Question

Damped Jacobi on a stretched FinFET mesh: which changes help the smoothing, and by how much?

I solve Poisson's equation on the cross-section of a FinFET by multigrid. The cells measure 0.5 nm across the fin and 1 nm along its height. I use the five-point stencil, optimally damped point Jacobi as the smoother, and standard coarsening, which doubles both spacings from one level to the next. Does the smoothing get better or worse, and by how much, if I make one of these changes?

1. Halve the spacing across the fin.
2. Halve the spacing along the height.
3. Halve both spacings, or change the permittivity.
4. Use another damping weight, such as the best one for square cells.
5. Include mobile electrons in a Newton step.
6. Coarsen in one direction instead of two.

I would like to be able to reason out each effect before calculating it.

Answer

All six effects follow from the ratio of the largest to the smallest eigenvalue among the error modes that the smoother has to remove. For the five-point Laplacian with standard coarsening and e = (h_small/h_large)² ≤ 1, this ratio gives optimally damped point Jacobi the smoothing factor

μ = (2 + e)/(2 + 3e).

That is 3/5 for square cells and 9/11 for yours, and it tends to 1 as the cells are stretched. A smaller μ means better smoothing.

The model

Take the fin as a model semiconductor of uniform permittivity ε, in which the potential obeys −ε∇²φ = ρ with a given charge density ρ. Let x run across the fin and y along its height, with uniform spacings h_x ≤ h_y and node indexes j and k. Write r = h_y/h_x for the aspect ratio, so that e = 1/r². The mesh is taken as unbounded until the last section, which adds walls.

Multiply the discrete equation by h_x²/ε. Its operator A then acts on a mesh function u as

(Au)(j,k) = 2(1 + e)u(j,k) − u(j−1,k) − u(j+1,k) − e[u(j,k−1) + u(j,k+1)].   (1)

The two neighbours across the fin enter with weight 1, and the two along the height with weight e. The diagonal element is D = 2(1 + e). A Jacobi sweep with damping weight ω > 0 adds ω/D times the residual to the potential at every node, so the error u becomes u − ωAu/D.

Insert the wave u = cos(jθ_x + kθ_y + χ), with any phase χ and with both angles between −π and π. The two neighbours in x add up to 2cos θ_x times the central value, and likewise in y. The wave is therefore an eigenfunction of A/D with eigenvalue

λ = [(1 − cos θ_x) + e(1 − cos θ_y)]/(1 + e),   (2)

and one sweep multiplies it by g = 1 − ωλ.

Standard coarsening keeps the nodes with even j and even k. On those nodes an angle θ cannot be told from θ ± π, so we assign to the coarse mesh the waves with both |θ_x| and |θ_y| below π/2. All others, with at least one angle of magnitude π/2 or more, are called rough. The smoothing factor is defined as the largest |g| among the rough modes.

Deriving the smoothing factor

By (2), λ grows with |θ_x| and with |θ_y|. Its largest value is λ_max = 2, reached by the checkerboard mode (π, π). Its smallest value among the rough modes lies at (π/2, 0) or at (0, π/2), where it equals 1/(1 + e) and e/(1 + e). Since e ≤ 1,

λ_min = e/(1 + e).

Call the mode (0, π/2) the layered mode: it is constant across the fin and repeats every four cells along the height. In this mode a node has the same error as its two strongly coupled neighbours, so the whole correction comes from the two weakly coupled ones.

Because g is linear in λ, its largest magnitude occurs at an end of the interval:

μ(ω) = max(1 − ωλ_min, ωλ_max − 1).   (3)

The first entry falls with ω and the second rises, so the minimum lies where they are equal. With K = λ_max/λ_min, the best weight and its smoothing factor are

ω* = 2/(λ_min + λ_max),   μ = (K − 1)/(K + 1).   (4)

For the operator (1) we have K = 2(1 + e)/e = 2(1 + r²), and hence

ω* = 2(1 + e)/(2 + 3e),   μ = (2 + e)/(2 + 3e).   (5)

The derivative dμ/de = −4/(2 + 3e)² is negative, so any change that lowers e worsens the smoothing. For small e, μ = 1 − e to first order.

A rule for estimates

Measure the size of an effect by the number m of sweeps that reduce the slowest rough mode tenfold, treated as a continuous number:

m = ln 10/ln(1/μ).   (6)

By (4), ln(1/μ) = 2 artanh(1/K). For 0 < z < 1 the series artanh z = z + z³/3 + z⁵/5 + … lies between z and the geometric sum z/(1 − z²). It follows that m lies between (1 − 1/K²)m_est and m_est, where

m_est = (K/2) ln 10.   (7)

So the sweep count is nearly proportional to K, and for (1) with standard coarsening this means nearly proportional to 1 + r². To compare meshes with different numbers of nodes, define the smoothing work as the number of node updates per unit area, C = m/(h_x h_y).

Your mesh has r = 2, e = 1/4, λ_min = 1/5 and K = 10. Equation (5) gives ω* = 10/11 and μ = 9/11 = 0.818. The estimate (7) is 11.51 sweeps, and (6) gives m = 11.47. Each change below starts from this mesh, and the weight is optimised anew except in change 4.

Change 1: halve the spacing across the fin

Reasoning. The coupling across the fin becomes four times stronger relative to the coupling along the height. The layered mode does not vary across the fin, so it gains nothing from this coupling, while its correction is divided by a diagonal that contains it. Smoothing must get worse. The aspect ratio goes from 2 to 4, so 1 + r² goes from 5 to 17. Expect about 17/5 times as many sweeps, each on twice as many nodes.

Calculation. Cells of 0.25 nm by 1 nm have e = 1/16. Then ω* = 0.971, μ = 0.943 and m = 39.1. The sweep count rises by a factor of 3.41 and the work by a factor of 6.82.

Further halvings multiply the sweep count by factors that approach 4, because (1 + 4r²)/(1 + r²) tends to 4 and the bounds on m close in as K grows. Doubling h_y instead of halving h_x produces the same e, and therefore the same loss in μ.

Change 2: halve the spacing along the height

Reasoning. The cells become square, and the layered mode is coupled as strongly as its counterpart (π/2, 0). Smoothing must improve. The quantity 1 + r² falls from 5 to 2, so expect about 2/5 of the sweeps. The number of nodes doubles, which leaves about 4/5 of the work: the finer mesh should be cheaper to smooth.

Calculation. Cells of 0.5 nm by 0.5 nm have e = 1, ω* = 4/5 and μ = 3/5, so m = 4.51. The sweep count is multiplied by 0.393 and the work by 0.786.

For any r ≥ 1, the estimate (7) gives a work of (r + 1/r) ln 10/h_x², which increases with r. At a fixed spacing across the fin, the estimated work is thus least for square cells. Stretching the cells along the height adds more in sweeps than it saves in nodes.

Change 3: halve both spacings, or change the permittivity

Reasoning. Either change multiplies all the couplings of the discrete equation by one common factor. Jacobi divides the residual by the diagonal, which carries the same factor. Expect no effect on the smoothing factor.

Calculation. Cells of 0.25 nm by 0.5 nm again have e = 1/4, and ε does not appear in (2). Thus μ stays at 0.818 and m at 11.5. Halving both spacings multiplies the work by 4 through the number of nodes, and a new uniform permittivity leaves the work unchanged.

The same argument applies when both spacings are doubled. If each coarse level uses the five-point stencil with its own spacings, standard coarsening passes e = 1/4 down the hierarchy, and every level has μ = 9/11.

Change 4: use another damping weight

Reasoning. At ω* the layered mode has g = +9/11 and the checkerboard has g = −9/11. A smaller weight corrects the layered mode less, and a larger one overcorrects the checkerboard more. Both directions therefore raise μ, but at different rates. By (3), the slope is −λ_min = −1/5 below the optimum and λ_max = 2 above it. A weight that is too large raises μ by K = 10 times as much as a weight that is too small by the same amount.

Below the optimum, 1 − μ = ωλ_min is proportional to ω. To first order in 1 − μ, equation (6) makes m inversely proportional to 1 − μ. The square-cell weight 4/5 should therefore multiply the sweep count by about (10/11)/(4/5) = 1.14.

Calculation. With ω = 4/5, equation (3) gives μ = 0.840 and m = 13.2, a factor of 1.15. Lowering the weight from ω* by 0.05 gives μ = 0.828 and m = 12.2. Raising it by 0.05 gives μ = 0.918 and m = 27.0, more than twice the original count. At ω = 1 the checkerboard has g = −1, so it changes sign at each sweep and does not decay.

Any weight above 1 makes the checkerboard grow. For every weight up to 1, the layered mode keeps at least the fraction 1 − λ_min = 1/(1 + e) of its amplitude per sweep. This fraction tends to 1 with stretching, so the choice of a fixed weight cannot undo the loss found in change 1.

Change 5: include mobile electrons

Let ρ = q(N − n), where q is the elementary charge, N a fixed donor density and n the electron density. Assume Boltzmann statistics at temperature T with the quasi-Fermi level held fixed, so that n is proportional to exp(qφ/k_BT), and linearise about a uniform n. Then dρ/dφ = −q²n/(k_BT). After division by ε, the operator acting on the Newton correction is −∇² + 1/L², with the Debye length

L = √(εk_BT/(q²n)).

In the scaling of (1), the new term adds 2s to the diagonal, where s = h_x²/(2L²). The eigenvalues become

λ = [(1 − cos θ_x) + e(1 − cos θ_y) + s]/(1 + e + s).   (8)

The extreme rough modes are still the layered mode and the checkerboard, so K = (2 + 2e + s)/(e + s).

Reasoning. The same positive amount is added to the numerator and the denominator of K, which brings K closer to 1. Smoothing must improve. The denominator grows by the relative amount

s/e = h_y²/(2L²),

and on your mesh the numerator grows by one tenth of that. Keeping the larger change, expect the sweep count to be multiplied by about 1/(1 + s/e). The size of the effect is therefore set by the Debye length compared with the large spacing h_y.

Calculation. Equations (4) and (8) give

ω* = 2(1 + e + s)/(2 + 3e + 2s),   μ = (2 + e)/(2 + 3e + 2s).   (9)

Take T = 300 K and an assumed relative permittivity of 12 for the model semiconductor. At an assumed density of 1.0 × 10¹⁷ cm⁻³, the Debye length is 13.1 nm and s/e = 0.0029. The sweep count falls by 0.26 percent.

At an assumed density of 1.0 × 10¹⁹ cm⁻³, the Debye length is 1.31 nm and s/e = 0.292, so the estimated factor is 0.774. Equation (9) gives μ = 0.777 and m = 9.12, a factor of 0.795. As n tends to zero, (9) rises to (5), so within this model the depleted fin is the hardest case for the smoother.

Change 6: coarsen in one direction

Reasoning. This change leaves the sweep's eigenvalues (2) alone and alters which modes count as rough. Suppose you double h_x and keep h_y. The coarse mesh then represents every θ_y, and the rough modes are those with |θ_x| ≥ π/2. The layered mode is no longer the smoother's task. The slowest remaining mode is (π/2, 0), whose eigenvalue is larger by the factor 1/e = 4. Expect K to fall by that factor, and the sweep count to fall to about a quarter.

Suppose instead you double h_y and keep h_x. The rough modes are then those with |θ_y| ≥ π/2. They include both the layered mode and the checkerboard, so expect no change.

Calculation. For coarsening across the fin, λ_min = 1/(1 + e) and λ_max = 2. Equation (4) gives

ω* = 2(1 + e)/(3 + 2e),   μ = (1 + 2e)/(3 + 2e).   (10)

At e = 1/4 these are ω* = 5/7 and μ = 3/7. Hence m = 2.72, a factor of 0.237. For coarsening along the height, the extreme eigenvalues remain 1/5 and 2, and μ remains 9/11.

Equation (10) also reverses the response to stretching. Its derivative dμ/de = 4/(3 + 2e)² is positive, so more strongly stretched cells are now smoothed better, with μ tending to 1/3.

One coarsening across the fin turns your cells into squares of side 1 nm, and standard coarsening from there on has μ = 3/5 on every level. In the limit of many levels, the total number of nodes per fine node rises from 1 + 1/4 + 1/16 + … = 4/3 to 1 + (1/2)(4/3) = 5/3. A tenfold smoothing on every level costs (4/3) × 11.47 = 15.3 updates per fine node in the standard hierarchy. In the new one it costs 2.72 + (2/3) × 4.51 = 5.72, which is 0.374 times as much.

The changes side by side

Case | ω | μ | m | m relative to the present mesh
Present mesh | 0.909 | 0.818 | 11.5 | 1
Halve h_x | 0.971 | 0.943 | 39.1 | 3.41
Halve h_y | 0.800 | 0.600 | 4.5 | 0.39
Halve both, or change ε | 0.909 | 0.818 | 11.5 | 1
Square-cell weight | 0.800 | 0.840 | 13.2 | 1.15
Weight raised by 0.05 | 0.959 | 0.918 | 27.0 | 2.35
Electrons, higher density | 0.914 | 0.777 | 9.1 | 0.80
Coarsen x, keep h_y | 0.714 | 0.429 | 2.7 | 0.24
Coarsen y, keep h_x | 0.909 | 0.818 | 11.5 | 1

Of these changes, coarsening across the fin gives the smallest smoothing factor, and it does so on the fine mesh that you already have.

The aspect ratio r is varied in the figure by changing h_x at fixed h_y = 1 nm, and the sweep count m is plotted with the weight optimised at each r, except on the curve for the square-cell weight 4/5. With standard coarsening m grows nearly as 1 + r²; the weight 4/5 raises the curve a little and electrons at 1.0 × 10¹⁹ cm⁻³ lower it a little, but neither alters the trend. Only coarsening across the fin reverses it, with m falling from 4.51 for square cells towards ln 10/ln 3 = 2.10.

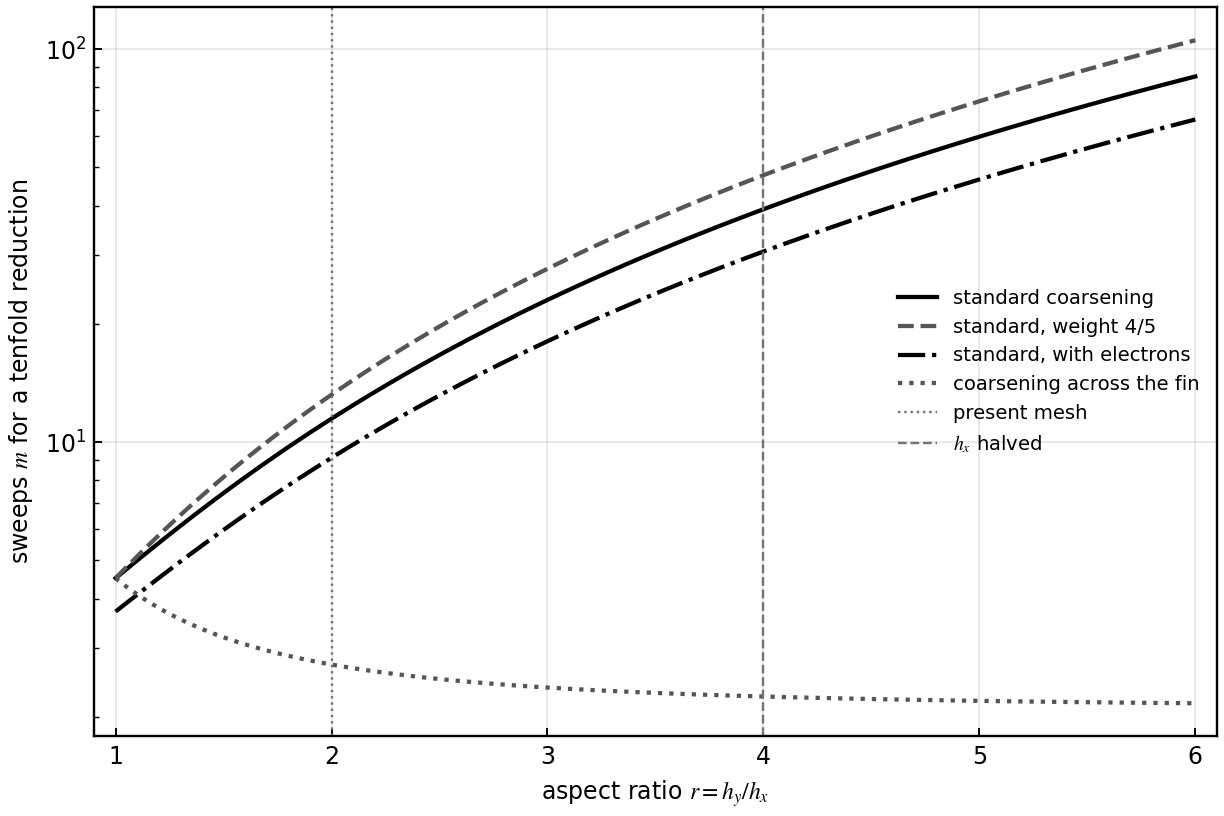

What this implies for a whole cycle in a finite fin

Return to the operator (1), standard coarsening and the weight (5). Let a cycle contain ν sweeps on the finest mesh. Let it restrict the residual by full weighting, with weights 1/4, 1/2, 1/4 in each direction, and solve the coarse problem by any linear method started from zero.

Take the layered error u = sin(kπ/2). It vanishes on the even rows and has opposite values on the two rows next to each of them. Its residual is a multiple of u, so full weighting gives zero at every coarse node, and the coarse correction vanishes. The complete cycle therefore multiplies this error by μ^ν. The worst-case convergence factor of the cycle is at least μ^ν, however well the coarse problem is solved.

Now let the fin be a rectangle of assumed width 8 nm and assumed height 32 nm, with the potential prescribed on all four sides. It has N_x cells across and N_y cells along the height, both even numbers. The error modes are sin(jθ_x) sin(kθ_y), where θ_x and θ_y are multiples of π/N_x and π/N_y strictly between 0 and π. Each is a sum of two waves with the same eigenvalue (2). The rough modes are a subset of those considered before, so (5) is an upper bound on the smoothing factor of the fin.

A lower bound comes from the rough mode with θ_x = π/N_x and θ_y = π/2. One sweep multiplies it by

g_fin = μ − 2[1 − cos(π/N_x)]/(2 + 3e).   (11)

On your mesh N_x = 16, and the smoothing factor of the fin lies between 0.804 and 0.818. After halving h_x it lies between 0.938 and 0.943, and after halving h_y between 0.592 and 0.600. Inserting these bounds in (6), change 1 multiplies the sweep count by a factor between 3.16 and 3.70, and change 2 by a factor between 0.38 and 0.43. Both effects keep their signs in the finite fin, and the estimates 17/5 and 2/5 lie inside these ranges.

The mode in (11) contains the factor sin(kπ/2), so it too receives no coarse correction. With ν = 2 sweeps per cycle, the worst-case convergence factor in this model fin is at least g_fin^ν. That bound is 0.647 on your present mesh, rises to 0.881 if you halve the spacing across the fin, and falls to 0.351 if you halve the spacing along the height.